\textbf{Lecturer:} Here is the problem. A vacuum chamber has walls of rough anodized aluminium that hold water. We treat the wall as a model surface with a Freundlich isotherm,
\begin{equation}
N = c\,p^{a}, \qquad 0<a<1 ,
\label{eq:iso}
\end{equation}
where $p$ is the partial pressure of water and $N$ is the number of adsorbed molecules per unit of geometric wall area. Roughness and pores are thus counted in $N$, and the area $A$ is the one you get with a ruler. The data are:
\begin{itemize}
\item geometric wall area $A = 1.5\ \mathrm{m^2}$ and gas volume $V = 0.05\ \mathrm{m^3}$;
\item constant pumping speed for water at the chamber $S = 0.2\ \mathrm{m^3/s}$;
\item uniform, constant temperature $T = 295\ \mathrm{K}$;
\item water pressure at $t=0$: $p_0 = 0.5\ \mathrm{Pa}$;
\item assumed exponent $a = 0.25$;
\item assumed load $N_1 = 10^{21}\ \mathrm{m^{-2}}$ at the reference pressure $p_1 = 1\ \mathrm{Pa}$.
\end{itemize}
Find (i) the late pressure law, (ii) the pressure after $3600\ \mathrm{s}$ and after $36000\ \mathrm{s}$, (iii) the time needed to reach $10^{-5}\ \mathrm{Pa}$, and (iv) the fraction of the initial wall load that is still there at that moment.

\textbf{Student:} You gave me $N_1$, but the isotherm contains $c$.

\textbf{Lecturer:} Put $p=p_1$ into \eqref{eq:iso}. Then $N_1 = c\,p_1^{a}$, so $c = N_1p_1^{-a}$. Its unit is $\mathrm{m^{-2}\,Pa^{-a}}$, which is awkward to carry, so we shall use $N_1$ and $p_1$ for the numbers.

\textbf{Student:} Fine. But I would skip the isotherm. A chamber on a pump empties exponentially, with time constant $V/S$. Here that is $0.250\ \mathrm{s}$.

\textbf{Lecturer:} That counts the molecules in the gas and forgets those on the wall. Let us count both. The gas is ideal and holds $pV/(kT)$ molecules. The wall holds $AN$. In a time $dt$ the pump removes a volume $S\,dt$ of gas, which contains $pS\,dt/(kT)$ molecules. With no leak and no other source of water,
\begin{equation}
\frac{d}{dt}\left(AN+\frac{pV}{kT}\right) = -\frac{S\,p}{kT}.
\label{eq:bal}
\end{equation}
Now comes the main premise: the wall stays in equilibrium with the gas, so \eqref{eq:iso} holds at every instant. Multiply \eqref{eq:bal} by $kT$ and use the chain rule:
\begin{equation}
\left(V+V_w\right)\frac{dp}{dt} = -S\,p, \qquad
V_w = A\,kT\,\frac{dN}{dp} = A\,c\,a\,kT\,p^{a-1}.
\label{eq:vw}
\end{equation}
The wall acts as an extra volume $V_w$. Since $a<1$, this volume grows as the pressure falls.

\textbf{Student:} So my exponential is the case $V_w=0$. How large is $V_w$ here?

\textbf{Lecturer:} At the reference pressure,
\begin{equation}
V_w(p_1) = \frac{A N_1 a\,kT}{p_1}
= \frac{(1.5\ \mathrm{m^2})(10^{21}\ \mathrm{m^{-2}})(0.25)(4.07 \times 10^{-21}\ \mathrm{J})}{1\ \mathrm{Pa}}
= 1.53\ \mathrm{m^3},
\end{equation}
because $1\ \mathrm{J/Pa} = 1\ \mathrm{m^3}$. At any other pressure,
\begin{equation}
\frac{V}{V_w(p)} = \frac{V}{V_w(p_1)}\left(\frac{p}{p_1}\right)^{1-a}.
\end{equation}
This ratio is $0.0195$ at the start and $5.82 \times 10^{-6}$ at the target pressure. We therefore drop $V$ for the derivation, and I promise to put it back at the end to see what that cost.

\textbf{Student:} I will hold you to it. Without $V$ I get
\begin{equation}
A\,c\,a\,kT\,p^{a-2}\,dp = -S\,dt .
\end{equation}

\textbf{Lecturer:} Integrate from $p_0$ at time zero to $p$ at time $t$. The integral of $p^{a-2}$ is $p^{a-1}/(a-1)$, and $a-1$ is negative, so the minus signs cancel:
\begin{equation}
\frac{A\,c\,a\,kT}{1-a}\left(p^{a-1}-p_0^{\,a-1}\right) = S\,t .
\label{eq:int}
\end{equation}
Define a time that belongs to the starting pressure,
\begin{equation}
t_0 = \frac{A\,c\,a\,kT}{(1-a)\,S}\;p_0^{\,a-1}.
\end{equation}
Then \eqref{eq:int} becomes
\begin{equation}
p(t) = \left[\frac{A\,c\,a\,kT}{(1-a)\,S\,(t+t_0)}\right]^{1/(1-a)} .
\label{eq:full}
\end{equation}
For $t\gg t_0$ the start drops out, and we have the late law:
\begin{equation}
p(t) \simeq \left[\frac{A\,c\,a\,kT}{(1-a)\,S\,t}\right]^{1/(1-a)} .
\label{eq:late}
\end{equation}

\textbf{Student:} I don't believe that the start drops out. If I begin at a higher pressure, there is more water on the wall. It has to go somewhere.

\textbf{Lecturer:} It does, and it costs time. But look at how much. Divide \eqref{eq:full} by \eqref{eq:late}:
\begin{equation}
\frac{p_{\text{full}}}{p_{\text{late}}} = \left(1+\frac{t_0}{t}\right)^{-1/(1-a)} .
\end{equation}
A higher $p_0$ gives a smaller $t_0$, so the pressure at a given time does go up, as you expected. Yet the ratio stays below 1 for any $p_0$. As long as $V$ is neglected, the late law is the ceiling that you approach by starting higher and higher. The extra water costs a limited time: by \eqref{eq:int}, the time to come down from $p_0$ to $p$ stays below $A\,c\,a\,kT\,p^{a-1}/[(1-a)S]$ for any $p_0$, because the subtracted term $p_0^{\,a-1}$ is positive.

Three pressure curves that begin far apart approach the late law from below and finally merge with it, the one with the highest $p_0$ first. They show \eqref{eq:full} for $p_0 = 0.5$, $0.05$ and $0.005\ \mathrm{Pa}$, together with \eqref{eq:late}, on logarithmic axes. The values of $A$, $S$, $T$, $a$, $N_1$ and $p_1$ are those of the problem, and $V$ is neglected.

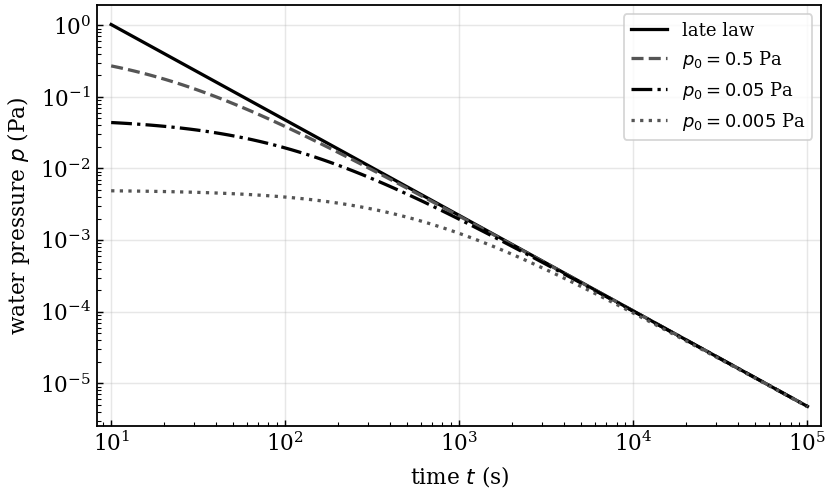

\textbf{Student:} All right. Now the numbers. The bracket in \eqref{eq:late} has the unit $\mathrm{Pa}^{1-a}$, and I would rather not touch that.

\textbf{Lecturer:} Insert $c=N_1p_1^{-a}$ and take $p_1^{1-a}$ out of the bracket:
\begin{equation}
p = p_1\left(\frac{\tau}{t}\right)^{1/(1-a)}, \qquad
\tau = \frac{A N_1 a\,kT}{(1-a)\,S\,p_1} = \frac{V_w(p_1)}{(1-a)\,S}.
\label{eq:num}
\end{equation}
Now the bracket is a pure number. With our data,
\begin{equation}
\tau = \frac{1.53\ \mathrm{m^3}}{(1-0.25)(0.2\ \mathrm{m^3/s})} = 10.2\ \mathrm{s},
\qquad
t_0 = \tau\left(\frac{p_1}{p_0}\right)^{1-a} = 17.1\ \mathrm{s}.
\end{equation}
Both times in part (ii) are more than a hundred times $t_0$. The exponent is $1/(1-a) = 1.33$, so
\begin{align}
p(3600\ \mathrm{s}) &= (1\ \mathrm{Pa})\left(\frac{10.2\ \mathrm{s}}{3600\ \mathrm{s}}\right)^{1.33} = 4.00 \times 10^{-4}\ \mathrm{Pa},\\
p(36000\ \mathrm{s}) &= (1\ \mathrm{Pa})\left(\frac{10.2\ \mathrm{s}}{36000\ \mathrm{s}}\right)^{1.33} = 1.86 \times 10^{-5}\ \mathrm{Pa}.
\end{align}

\textbf{Student:} I could have saved the second line. I would take the first pressure and scale it as $1/t$.

\textbf{Lecturer:} You would land too high by a factor of $2.15$. From \eqref{eq:late}, the slope on a log--log plot is
\begin{equation}
\frac{d\ln p}{d\ln t} = -\frac{1}{1-a},
\end{equation}
which is steeper than $-1$ for every $a$ between 0 and 1. Between our two times the pressure drops by a factor of $21.5$.

\textbf{Student:} Still, equation \eqref{eq:vw} looks like exponential decay with a time constant $V_w/S$. Why do I get a power law?

\textbf{Lecturer:} Because that time constant moves. Put the late law into $V_w$:
\begin{equation}
\frac{V_w}{S} = \frac{A\,c\,a\,kT}{S}\,p^{a-1} = (1-a)\,t .
\end{equation}
The momentary decay time is proportional to the time you have already pumped. After $3600\ \mathrm{s}$ it is $2700\ \mathrm{s}$, against the $0.250\ \mathrm{s}$ of your estimate without the wall.

\textbf{Student:} Then part (iii) is \eqref{eq:num} solved for $t$:
\begin{equation}
t = \tau\left(\frac{p_1}{p}\right)^{1-a}
= (10.2\ \mathrm{s})\left(\frac{1\ \mathrm{Pa}}{10^{-5}\ \mathrm{Pa}}\right)^{0.750}
= 5.73 \times 10^{4}\ \mathrm{s}.
\end{equation}
That is long. I'd buy a pump of twice the speed and get half the pressure.

\textbf{Lecturer:} You are mixing two questions. In \eqref{eq:late} $S$ and $t$ appear as the product $St$. Doubling $S$ therefore halves the time to a given pressure. At a given time it divides the pressure by $2^{1/(1-a)} = 2.52$, which is more than 2.

\textbf{Student:} And for part (iv), after all that pumping, the wall must be practically dry. The pressure has dropped by a factor of $50000$.

\textbf{Lecturer:} Ask the isotherm, not the gauge:
\begin{equation}
\frac{N(p)}{N(p_0)} = \left(\frac{p}{p_0}\right)^{a}
= \left(\frac{10^{-5}\ \mathrm{Pa}}{0.5\ \mathrm{Pa}}\right)^{0.25} = 0.0669.
\end{equation}
So $6.69\,\%$ of the initial load is still on the wall. With a small $a$, a large change in pressure goes with a modest change in load.

\textbf{Student:} You still owe me the volume $V$.

\textbf{Lecturer:} Keep it in \eqref{eq:vw}, separate the variables and integrate again. The extra term is $V\,dp/p$, which gives a logarithm:
\begin{equation}
t = \frac{A\,c\,a\,kT}{(1-a)\,S}\left(p^{a-1}-p_0^{\,a-1}\right)+\frac{V}{S}\ln\frac{p_0}{p}.
\label{eq:gas}
\end{equation}
The first term contains the subtraction of $t_0$, and the second is your exponential pump-down. At the target pressure the logarithmic term adds $2.70\ \mathrm{s}$, while the finite start takes off $17.1\ \mathrm{s}$. The late law thus overstates the time by $14.4\ \mathrm{s}$ out of $5.73 \times 10^{4}\ \mathrm{s}$.

\textbf{Student:} And the pressure after $3600\ \mathrm{s}$, where the late law has had less time to become good?

\textbf{Lecturer:} Solving \eqref{eq:gas} numerically for $p$ at that time shows that the late law is too high by $0.57\,\%$. So both simplifications pass for this chamber.

\textbf{Student:} Then I can quote these pressures for any anodized chamber?

\textbf{Lecturer:} No. The values of $a$ and $N_1$ were assumed, so the numbers belong to this model wall. What carries over is \eqref{eq:late}, under the premises we used: an ideal gas at constant temperature, constant $S$, no other source of water, a wall in equilibrium that follows $N=c\,p^a$ over the whole pressure range, $V\ll V_w$, and $t\gg t_0$. Collected, the answers are:
\begin{itemize}
\item (i) the late law \eqref{eq:late};
\item (ii) $4.00 \times 10^{-4}\ \mathrm{Pa}$ after $3600\ \mathrm{s}$ and $1.86 \times 10^{-5}\ \mathrm{Pa}$ after $36000\ \mathrm{s}$;
\item (iii) $5.73 \times 10^{4}\ \mathrm{s}$ to reach $10^{-5}\ \mathrm{Pa}$;
\item (iv) a remaining fraction of $0.0669$ of the initial wall load.
\end{itemize}